# Appendix: The Volkov–Pankratov state at a band-inverted junction

## A.1 Premises

Consider one electron in a single valley formed by two Kramers-degenerate bands. The Pauli matrices $\tau_i$ act on the band index and $\sigma_i$ on the Kramers index. The junction is normal to $z$, so the in-plane wave vector $\mathbf k=k(\cos\varphi,\sin\varphi)$, measured from the valley centre with $k\ge0$, is conserved. The four-component envelope $\Psi(z)$ obeys $H\Psi=E\Psi$ with the Dirac Hamiltonian

$$
H=\Delta(z)\,\tau_z+V(z)+\hbar v_\parallel\,\tau_x(\sigma_xk_x+\sigma_yk_y)-i\hbar v_z\,\tau_x\sigma_z\,\partial_z . \tag{1}
$$

Here $\Delta$ is the signed half gap and $V$ is the energy of the gap centre. The results hold under three premises.

1. The velocities $v_\parallel$ and $v_z$ are positive constants, the same on both sides, and $\Psi$ is continuous.
2. The half gap is real, bounded and piecewise continuous. It tends, at least exponentially fast, to $\Delta_+>0$ as $z\to+\infty$ and to $\Delta_-<0$ as $z\to-\infty$.
3. The gap centre follows the half gap, $V(z)=\eta\,\Delta(z)$, with constant real $\eta$. This fixes the zero of energy and gives $\eta=(V_+-V_-)/(\Delta_+-\Delta_-)$ in terms of the limits $V_\pm$.

An interface state is a solution that is square-integrable in $z$. A cone is a pair of branches of such states that are linear in $k$ and meet at $k=0$.

## A.2 Bulk bands and the condition on $\eta$

The matrices $\tau_z$, $\tau_x\,\boldsymbol\sigma\cdot\hat{\mathbf k}$ and $\tau_x\sigma_z$ anticommute with one another, and each squares to unity. For constant $\Delta$ and a plane wave $e^{ik_zz}$, squaring $H-V$ therefore gives

$$
E=\eta\Delta\pm\sqrt{\Delta^2+\hbar^2v_\parallel^2k^2+\hbar^2v_z^2k_z^2}. \tag{2}
$$

By premise 2, a solution behaves far from the junction like a bulk solution. Decay on both sides requires $k_z^2<0$ on both, that is,

$$
Q_\pm^2\equiv\Delta_\pm^2+\hbar^2v_\parallel^2k^2-(E-\eta\Delta_\pm)^2>0 . \tag{3}
$$

At $k=0$ these two conditions read

$$
-(1-\eta)\Delta_+<E<(1+\eta)\Delta_+ ,\qquad -(1+\eta)|\Delta_-|<E<(1-\eta)|\Delta_-| . \tag{4}
$$

For $|\eta|<1$ both intervals contain $E=0$. For $\eta\ge1$ the first lies at positive and the second at negative energies, and for $\eta\le-1$ the reverse holds. In these cases there is no interface state at $k=0$, and hence no cone. The condition $|\eta|<1$ is thus necessary, and from here on we write

$$
\eta=\sin\theta,\qquad \gamma=\sqrt{1-\eta^2}=\cos\theta,\qquad |\theta|<\pi/2 .
$$

## A.3 Reduction to two components

Let $\mathbf n=\hat{\mathbf z}\times\hat{\mathbf k}$. The operator $S=\tau_z\,\boldsymbol\sigma\cdot\mathbf n$ commutes with $\tau_z$. It also commutes with both kinetic terms of (1), because its band factor and its Kramers factor each anticommute with the corresponding factor of those terms. Since $S^2=1$, states can be labelled by its eigenvalue $s=\pm1$.

The eigenspinors of $\boldsymbol\sigma\cdot\mathbf n$ with eigenvalue $s$ are

$$
\chi_s=\frac1{\sqrt2}\begin{pmatrix}1\\ is\,e^{i\varphi}\end{pmatrix},\qquad \sigma_z\chi_s=\chi_{-s},\qquad \boldsymbol\sigma\cdot\hat{\mathbf k}\,\chi_s=is\,\chi_{-s}.
$$

With the $\tau_z=+1$ block written on top, the sector $s$ has the orthonormal basis

$$
e_1=\frac1{\sqrt2}\begin{pmatrix}\chi_s\\ i\chi_{-s}\end{pmatrix},\qquad e_2=\frac1{\sqrt2}\begin{pmatrix}\chi_s\\ -i\chi_{-s}\end{pmatrix}. \tag{5}
$$

Let $\rho_i$ denote the Pauli matrices in this basis. Acting on (5) shows that $\tau_z$ becomes $\rho_x$, that $\tau_x\sigma_z$ becomes $\rho_y$, and that $\tau_x\,\boldsymbol\sigma\cdot\hat{\mathbf k}$ becomes $s\rho_z$. The column $\Phi$ of the two expansion coefficients therefore satisfies

$$
\left[\Delta\rho_x+\eta\Delta+\varepsilon\rho_z-i\hbar v_z\rho_y\partial_z\right]\Phi=E\Phi,\qquad \varepsilon=s\hbar v_\parallel k .
$$

Multiplying from the left by $i\rho_y$ and solving for the derivative gives

$$
\hbar v_z\,\partial_z\Phi=\left[\Delta(z)A+\varepsilon\rho_x+iE\rho_y\right]\Phi,\qquad A=\begin{pmatrix}-1&-\eta\\ \eta&1\end{pmatrix}. \tag{6}
$$

## A.4 Factorisation

Because of premise 3, all the position dependence in (6) multiplies the single constant matrix $A$. Its eigenvalues are $-\gamma$ and $+\gamma$, and the corresponding eigenvectors are the columns of

$$
T=\cos\frac\theta2-\rho_x\sin\frac\theta2,\qquad T^{-1}=\frac1\gamma\left(\cos\frac\theta2+\rho_x\sin\frac\theta2\right).
$$

The matrix $T$ commutes with $\rho_x$. Moving $\rho_y$ through $T$ reverses the sign of the $\rho_x$ term. Hence

$$
T^{-1}AT=-\gamma\rho_z,\qquad T^{-1}\,i\rho_y\,T=\frac{(1+\eta\rho_x)\,i\rho_y}{\gamma}=\frac{i\rho_y-\eta\rho_z}{\gamma}.
$$

The two contributions proportional to $\rho_z$ combine into the function

$$
W(z)=\gamma\,\Delta(z)+\frac{\eta E}{\gamma}, \tag{7}
$$

whose limits as $z\to\pm\infty$ are denoted $W_\pm$. Put $\Phi=T\,(f,g)^{\mathsf T}$ and define $D=\hbar v_z\partial_z+W$, with adjoint $D^\dagger=-\hbar v_z\partial_z+W$. Equation (6) becomes

$$
Df=\left(\frac E\gamma+\varepsilon\right)g,\qquad D^\dagger g=\left(\frac E\gamma-\varepsilon\right)f. \tag{8}
$$

Applying $D^\dagger$ to the first equation and $D$ to the second separates them:

$$
D^\dagger Df=\lambda f,\qquad DD^\dagger g=\lambda g,\qquad \lambda=\frac{E^2}{\gamma^2}-\varepsilon^2 . \tag{9}
$$

Since $T$ is constant and invertible, $f$ and $g$ are square-integrable for an interface state, and by (8) so are their derivatives. Integration by parts then gives $\|Df\|^2=\lambda\|f\|^2$ and $\|D^\dagger g\|^2=\lambda\|g\|^2$. Every interface state thus has $\lambda\ge0$.

## A.5 The nondegenerate cone

**States with $\lambda>0$.** Neither factor $E/\gamma\pm\varepsilon$ vanishes, so (8) requires both $f$ and $g$ to be nonzero. Multiplying $g$ by $(E/\gamma+\varepsilon)/(E/\gamma-\varepsilon)$ yields a solution of (8) with the same $E$ and with $\varepsilon$ reversed. This solution belongs to the sector $-s$. Any such level is therefore doubly degenerate at fixed $\mathbf k$.

**States with $\lambda=0$.** The norm identities give $Df=0$ and $D^\dagger g=0$, so that

$$
f\propto\exp\left[-\int_0^z\frac{W\,dz'}{\hbar v_z}\right],\qquad g\propto\exp\left[+\int_0^z\frac{W\,dz'}{\hbar v_z}\right].
$$

A nonzero $g$ is square-integrable only if $W_+<0<W_-$. This is impossible, because $W_+-W_-=\gamma(\Delta_+-\Delta_-)>0$. Hence $g=0$, and the second equation of (8) requires $E=\gamma\varepsilon$. The dispersion and envelope are

$$
\boxed{E_s(k)=s\,\hbar v_\parallel\sqrt{1-\eta^2}\;k} \tag{10}
$$

$$
\boxed{f_s(z)=\exp\left\{-\frac1{\hbar v_z}\int_0^z\left[\sqrt{1-\eta^2}\,\Delta(z')+\frac{\eta E_s(k)}{\sqrt{1-\eta^2}}\right]dz'\right\}} \tag{11}
$$

For $k>0$ the energy fixes $s$, and the first-order equation $Df=0$ fixes $f$ up to a factor. Each branch is therefore nondegenerate, and no other interface state is. The two branches meet at $k=0$, $E=0$, where the envelope reduces to $\exp[-\gamma\int_0^z\Delta\,dz'/\hbar v_z]$. The dispersion does not depend on the shape of $\Delta(z)$.

The spinor follows from the first column of $T$, which represents $e_1\cos(\theta/2)-e_2\sin(\theta/2)$. Using $\cos(\theta/2)\mp\sin(\theta/2)=\sqrt{1\mp\eta}$, we obtain

$$
\Psi_s(z)\propto\frac{f_s(z)}{\sqrt2}\begin{pmatrix}\sqrt{1-\eta}\;\chi_s\\ i\sqrt{1+\eta}\;\chi_{-s}\end{pmatrix}. \tag{12}
$$

The two bands carry the weights $(1\mp\eta)/2$, so $\langle\tau_z\rangle=-\eta$. The in-plane velocity in this state is $v_\parallel\langle\tau_x\,\boldsymbol\sigma\cdot\hat{\mathbf k}\rangle=s\gamma v_\parallel$, equal to $\hbar^{-1}dE_s/dk$ from (10).

## A.6 Extent of the cone

The envelope (11) decays as $e^{-\kappa_\pm|z|}$ on the two sides, with

$$
\kappa_\pm=\pm\frac{W_\pm}{\hbar v_z}=\frac{\gamma|\Delta_\pm|\pm\eta E/\gamma}{\hbar v_z}. \tag{13}
$$

It is square-integrable if and only if both rates are positive:

$$
-(1-\eta^2)\,\Delta_+<\eta E<(1-\eta^2)\,|\Delta_-| . \tag{14}
$$

This range contains a neighbourhood of $E=0$, so $|\eta|<1$ is also sufficient for the cone to exist. For $\eta=0$ the condition holds at every $k$. For $\eta\ne0$ the branches end where $W_+$ or $W_-$ vanishes, at

$$
E^*_\pm=-\frac{\gamma^2\Delta_\pm}{\eta},\qquad k^*_\pm=\frac{\gamma\,|\Delta_\pm|}{|\eta|\,\hbar v_\parallel}. \tag{15}
$$

To locate these points relative to the bulk bands, expand the square of (7) and compare with (3):

$$
W_\pm^2-\lambda=Q_\pm^2 . \tag{16}
$$

On the cone $\lambda=0$, so $W_\pm=0$ implies $Q_\pm=0$. Each end point thus lies on the $k_z=0$ edge of a bulk band of the corresponding side. There $E-\eta\Delta_\pm=-\Delta_\pm/\eta$ and $\varepsilon=-\gamma\Delta_\pm/\eta$, so the edge has the slope $dE/d\varepsilon=\varepsilon/(E-\eta\Delta_\pm)=\gamma$, which is the slope of the cone. The branches join the continua tangentially. For $\eta>0$ the upper branch joins the upper band of the side $z<0$, and the lower branch joins the lower band of the side $z>0$.

## A.7 A graded junction

Take the profile

$$
\Delta(z)=\tfrac12(\Delta_++\Delta_-)+\Delta_0\,t,\qquad t=\tanh(z/\ell),\qquad \Delta_0=\tfrac12(\Delta_+-\Delta_-).
$$

The integral in (11) gives

$$
f_s(z)=e^{-(\kappa_+-\kappa_-)z/2}\,\left[\cosh(z/\ell)\right]^{-(\kappa_++\kappa_-)\ell/2}. \tag{17}
$$

With $\xi=(1+t)/2$, the weight $f_s^2\,dz$ is proportional to $\xi^{\kappa_-\ell-1}(1-\xi)^{\kappa_+\ell-1}d\xi$, the integrand of Euler's beta function. Since $z=(\ell/2)\ln[\xi/(1-\xi)]$, the mean position follows from the logarithmic derivatives of that function:

$$
\langle z\rangle=\frac\ell2\left[\psi(\kappa_-\ell)-\psi(\kappa_+\ell)\right], \tag{18}
$$

where $\psi$ is the digamma function.

The states with $\lambda>0$ are governed by $DD^\dagger=-\hbar^2v_z^2\partial_z^2+U$, where

$$
U=W^2+\hbar v_z\,\partial_zW=\frac{1+t}{2}W_+^2+\frac{1-t}{2}W_-^2+\gamma\Delta_0\left(\frac{\hbar v_z}{\ell}-\gamma\Delta_0\right)(1-t^2).
$$

If $\gamma\Delta_0\ell/\hbar v_z\le1$, then $U$ is nowhere below the smaller of $W_+^2$ and $W_-^2$. By (9), a nonzero $g$ then requires $\lambda$ to be at least that large, whereas (3) and (16) require $\lambda<W_\pm^2$. Such a junction binds the cone and no other state.

## A.8 Numerical illustration

Consider one valley of a model PbSe/$\mathrm{Pb_{0.7}Sn_{0.3}Se}$ junction with the profile of Section A.7. PbSe occupies the side $z>0$, and the alloy, assumed to be inverted, the side $z<0$. The following parameters are all assumed, so the results are those of the model:

- half gaps $\Delta_+$ = 75 meV and $\Delta_-$ = −25 meV;
- offset ratio $\eta$ = 0.4 and grading length $\ell$ = 2 nm;
- velocities $v_\parallel$ = 5.0 × 10⁵ m/s and $v_z$ = 4.0 × 10⁵ m/s.

These give $\gamma$ = 0.917 and a cone velocity $\gamma v_\parallel$ = 4.58 × 10⁵ m/s. The ratio $\gamma\Delta_0\ell/\hbar v_z$ = 0.348 is below unity, so the cone is the only interface state. By (4), the common gap at $k=0$ runs from -35.0 meV to 15.0 meV.

By (15), the upper branch joins the upper band of the alloy at $E^*_-$ = 52.5 meV and $k^*_-$ = 0.174 nm⁻¹. The lower branch joins the lower band of the PbSe side at $E^*_+$ = -157.5 meV and $k^*_+$ = 0.522 nm⁻¹. Equations (10), (13) and (18) give the following values at three energies between these limits.

| $E$ (meV) | $k$ (nm⁻¹) | $1/\kappa_+$, PbSe side (nm) | $1/\kappa_-$, alloy side (nm) | $\langle z\rangle$ (nm) |
|---|---|---|---|---|
| −30 | 0.0995 | 4.73 | 7.31 | −1.45 |
| 0 | 0 | 3.83 | 11.5 | −4.21 |
| 30 | 0.0995 | 3.22 | 26.8 | −12.4 |

In units of the PbSe lattice constant, 6.124 Å (compiled value, listed in arXiv:1512.09373), the decay lengths at the node are 6.25 on the PbSe side and 18.8 on the alloy side. As the energy rises, the state moves further into the alloy, where its decay length diverges at $E^*_-$.

The plot below shows the cone (10) and the $k_z=0$ band edges (2) of both sides against $sk$, so that the two branches form one straight line, for $\Delta_+$ = 75 meV, $\Delta_-$ = −25 meV, $\eta$ = 0.4 and $v_\parallel$ = 5.0 × 10⁵ m/s. The line crosses the common gap and is tangent to the lower band of PbSe at $E^*_+$ = -157.5 meV and to the upper band of the alloy at $E^*_-$ = 52.5 meV. It describes an interface state only between these two marked points, since beyond them the envelope (11) is no longer square-integrable.

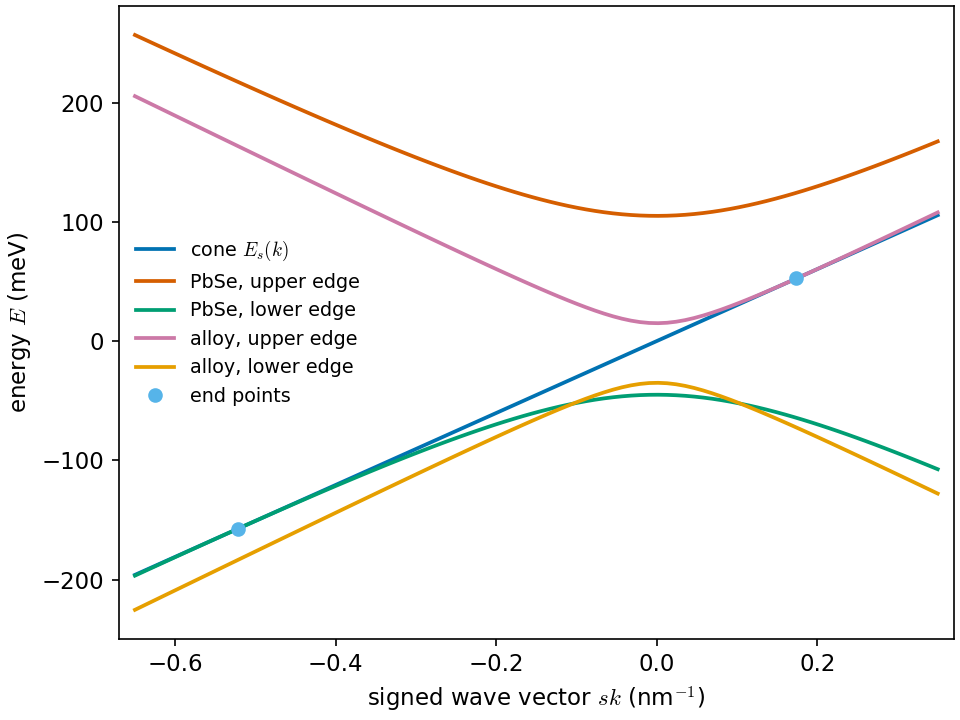

